\section*{Column tilt from ballistic shadowing: the Tait rule}

In the plane shadowing model below, a collimated beam arriving at angle $\alpha>0$ from the substrate normal builds columns that lean toward the source by a smaller angle $\beta$, also measured from the normal; at $\alpha=0$ both angles vanish. The Tait rule relates the two angles:
\begin{equation}
\beta=\alpha-\arcsin\!\left(\frac{1-\cos\alpha}{2}\right),\qquad 0\le\alpha<\frac{\pi}{2}.
\label{eq:tait}
\end{equation}
It is derived from the growth of each nucleus as a fan that is shaded by its neighbours.

\subsection*{Premises}

\begin{enumerate}
\item The model is two-dimensional. Vapour travels in straight parallel lines and stays where it first lands. Identical nuclei sit on a flat substrate in an endless row of spacing $d$.
\item An isolated nucleus grows into a fan: a circular sector with its apex at the nucleus, its bisector pointing to the source and an opening angle $\pi/3$. Its radius $r$ grows with time and is the same for all nuclei.
\item In the row, each radial ray of a fan follows this growth while the beam reaches its end. It stops when its end is shaded.
\item The fan stage ends at $r=d$. The column axis runs from the nucleus to the point of the front that is hit by the middle line of the beam strip received by that fan. The column continues in this direction.
\end{enumerate}

The end of the fan stage is tied to the spacing as follows. A fan has the width $2r\sin(\pi/6)=r$ across the beam, so at normal incidence neighbouring fans touch when $r=d$. The same final radius is used at every $\alpha$.

\subsection*{Coordinates along and across the beam}

Let $x$ run along the substrate and $z$ along its outward normal, with the source on the side of negative $x$. The unit vector toward the source and the unit vector across the beam are
\begin{equation}
\mathbf u=(-\sin\alpha,\cos\alpha),\qquad
\mathbf e=(\cos\alpha,\sin\alpha).
\end{equation}
A point $\mathbf x$ has the coordinates $s=\mathbf e\cdot\mathbf x$ across the beam and $t=\mathbf u\cdot\mathbf x$ toward the source. Each vapour path is a line of constant $s$, followed toward decreasing $t$.

Put the nucleus under study, number 0, at the origin. Nucleus $j$ lies at $(-jd,0)$, so positive $j$ means nearer the source. Its beam coordinates are
\begin{equation}
s_j=-jd\cos\alpha,\qquad t_j=jd\sin\alpha .
\label{eq:nuclei}
\end{equation}
Fan $j$ covers the beam lines with $|s-s_j|\le r/2$. On each of them the beam meets the arc of the fan first, at
\begin{equation}
t=t_j+\sqrt{r^2-(s-s_j)^2}.
\label{eq:arc}
\end{equation}

\subsection*{The fans do not overlap}

Take two points of one fan at distances $r_1\ge r_2$ from its apex. The angle between them is at most $\pi/3$, so the law of cosines bounds their separation $D$:
\begin{equation}
D^2\le r_1^2+r_2^2-r_1r_2=r_1^2-r_2(r_1-r_2)\le r^2 .
\label{eq:diameter}
\end{equation}
Suppose that two different fans shared a point. Shifting both fans back to the origin would turn this point into two points of a single fan, separated by a multiple of $d$ and hence by at least $d$. For $r<d$ this contradicts the bound. At $r=d$ the fans can share boundary points but no interior points, because two interior points could be moved farther apart within the fan. Shading, rather than collision, therefore decides which rays grow.

\subsection*{Which fan receives a given beam line}

Let $0<\alpha<\pi/2$ and $r\le d$, and write $k=d/r\ge1$ and $\sigma=s/r$. Where fans 0 and 1 cover the same beam line, $-1/2\le\sigma\le 1/2-k\cos\alpha$. By \eqref{eq:nuclei} and \eqref{eq:arc}, the arc of fan 1 is ahead of that of fan 0, in units of $r$, by
\begin{equation}
G(\sigma)=k\sin\alpha+\sqrt{1-(\sigma+k\cos\alpha)^2}-\sqrt{1-\sigma^2}.
\end{equation}
Its derivative is
\begin{equation}
G'(\sigma)=\frac{\sigma}{\sqrt{1-\sigma^2}}-\frac{\sigma+k\cos\alpha}{\sqrt{1-(\sigma+k\cos\alpha)^2}}<0,
\end{equation}
because $y/\sqrt{1-y^2}$ increases with $y$. The smallest lead is therefore at the upper end, $\sigma=1/2-k\cos\alpha$:
\begin{equation}
G_{\min}=k\sin\alpha+\frac{\sqrt3}{2}-\sqrt{1-\left(\tfrac12-k\cos\alpha\right)^2}.
\end{equation}
To find its sign, compare the squares of the positive part and the subtracted root:
\begin{equation}
\left(k\sin\alpha+\tfrac{\sqrt3}{2}\right)^2-\left[1-\left(\tfrac12-k\cos\alpha\right)^2\right]
=k\left(k-\cos\alpha+\sqrt3\,\sin\alpha\right)>0 .
\label{eq:lead}
\end{equation}
Hence $G>0$: on a shared beam line, the fan nearer the source is hit first. The same comparison applies to every adjacent pair. If a line crosses several fans, their numbers are consecutive, and the fan with the largest $j$ is hit first.

Fan 0 therefore receives the lines that it covers and fan 1 does not. The upper edge of fan 1 is at $s=r/2-d\cos\alpha$, and fans with larger $j$ have lower upper edges. A point on the arc of fan 0 is thus exposed when
\begin{equation}
s>\frac r2-d\cos\alpha .
\label{eq:exposed}
\end{equation}

The exposed rays at $r=d$ have also grown without interruption. Let a ray make the angle $\delta$ with $\mathbf u$, counted positive toward $\mathbf e$, so that its end is at $s=r\sin\delta$. Condition \eqref{eq:exposed} then reads
\begin{equation}
r\left(\tfrac12-\sin\delta\right)<d\cos\alpha .
\end{equation}
Since $\sin\delta\le1/2$ in the fan, the left side does not decrease as $r$ grows. If the condition holds at $r=d$, it held at every earlier radius. The corresponding part of the front has therefore reached the full radius $d$.

\subsection*{The middle of the exposed strip}

At $r=d$ the strip received by fan 0 runs from $s=d/2-d\cos\alpha$ to $s=d/2$. Its width is $d\cos\alpha$, which is the beam width that falls on one substrate period. Its middle line is at
\begin{equation}
s_{\mathrm m}=\frac12\left[\left(\frac d2-d\cos\alpha\right)+\frac d2\right]=\frac d2\,(1-\cos\alpha).
\label{eq:middle}
\end{equation}
Shading removes the lower side of the fan, so for $\alpha>0$ the middle line moves to positive $s$, toward the normal.

\subsection*{From the middle line to the tilt}

The middle line meets the front at distance $d$ from the nucleus. If the column axis makes the angle $\delta$ with $\mathbf u$, then $d\sin\delta=s_{\mathrm m}$, and
\begin{equation}
\sin\delta=\frac{1-\cos\alpha}{2}.
\label{eq:delta}
\end{equation}
The axis lies inside the fan, where $|\delta|\le\pi/6$, so $\delta$ is the principal value of the arcsine. Its direction in substrate coordinates is
\begin{equation}
\mathbf u\cos\delta+\mathbf e\sin\delta
=\bigl(-\sin(\alpha-\delta),\,\cos(\alpha-\delta)\bigr).
\end{equation}
This vector leans toward the source by $\alpha-\delta$ from the normal. Thus $\beta=\alpha-\delta$, and inserting \eqref{eq:delta} gives \eqref{eq:tait}. At $\alpha=0$ there is no shading across the beam, the strip is centred on the nucleus, and $\beta=0$, in agreement with the formula.

\subsection*{Limits and trend}

For small $\alpha$, $1-\cos\alpha$ is $\alpha^2/2$ to leading order, so
\begin{equation}
\beta=\alpha-\frac{\alpha^2}{4}+O(\alpha^4).
\end{equation}
The column follows the beam to first order, and the lag begins at second order.

Differentiating \eqref{eq:tait} gives
\begin{equation}
\frac{d\beta}{d\alpha}=1-\frac{\sin\alpha}{2\cos\delta}\ge1-\frac{1}{\sqrt3}>0,
\end{equation}
where $\cos\delta\ge\sqrt3/2$ was used. The tilt rises steadily with the beam angle. At grazing incidence,
\begin{equation}
\lim_{\alpha\to\pi/2}\beta=\frac\pi2-\arcsin\frac12=\frac\pi3 ,
\end{equation}
which is 60$^\circ$. In this limit the exposed strip shrinks onto the upper edge of the fan, which is $\pi/6$ away from the beam direction.

The plot below shows the column tilt from \eqref{eq:tait} against the beam angle, together with the small-angle form $\alpha-\alpha^2/4$ and the line $\beta=\alpha$ of columns that follow the beam. The tilt leaves this line gradually and lags further behind as $\alpha$ grows. The small-angle form stays close to the full rule over much of the range, but toward grazing incidence it falls below it and tends to 54.7$^\circ$ instead of 60$^\circ$.

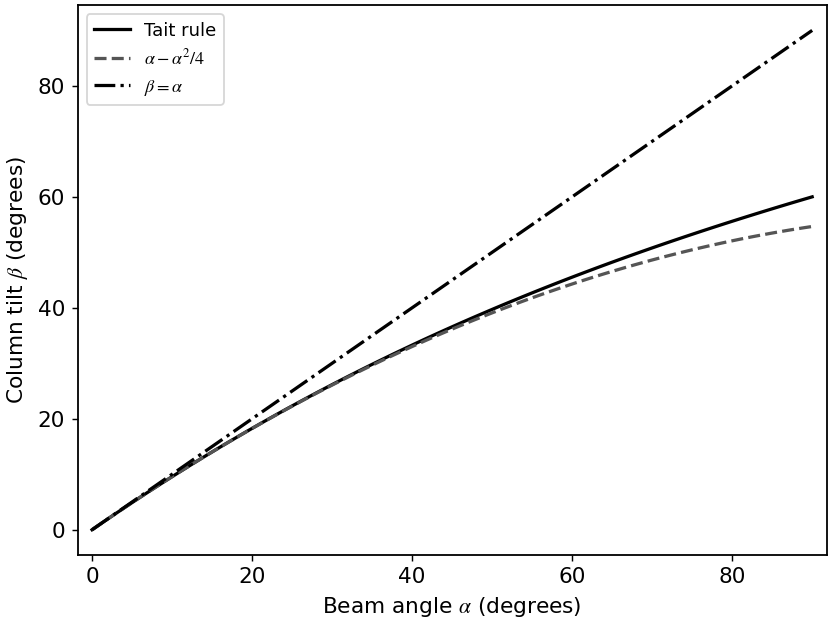

\subsection*{Illustration: a model SiO$_2$ film}

Consider a model SiO$_2$ film of thickness 200 nm, grown under the premises above with the beam at $\alpha=$ 60$^\circ$ from the normal. Equation \eqref{eq:delta} gives
\begin{equation}
\sin\delta=0.250,\qquad \delta=14.5^\circ .
\end{equation}
The column tilt is therefore
\begin{equation}
\beta=\alpha-\delta=45.5^\circ .
\end{equation}
Between the bottom and the top of the film, a column axis shifts toward the source by the thickness times $\tan\beta$, which is 204 nm. The spacing $d$ has cancelled from the tilt, and no property of SiO$_2$ enters it. These values belong to the geometric model.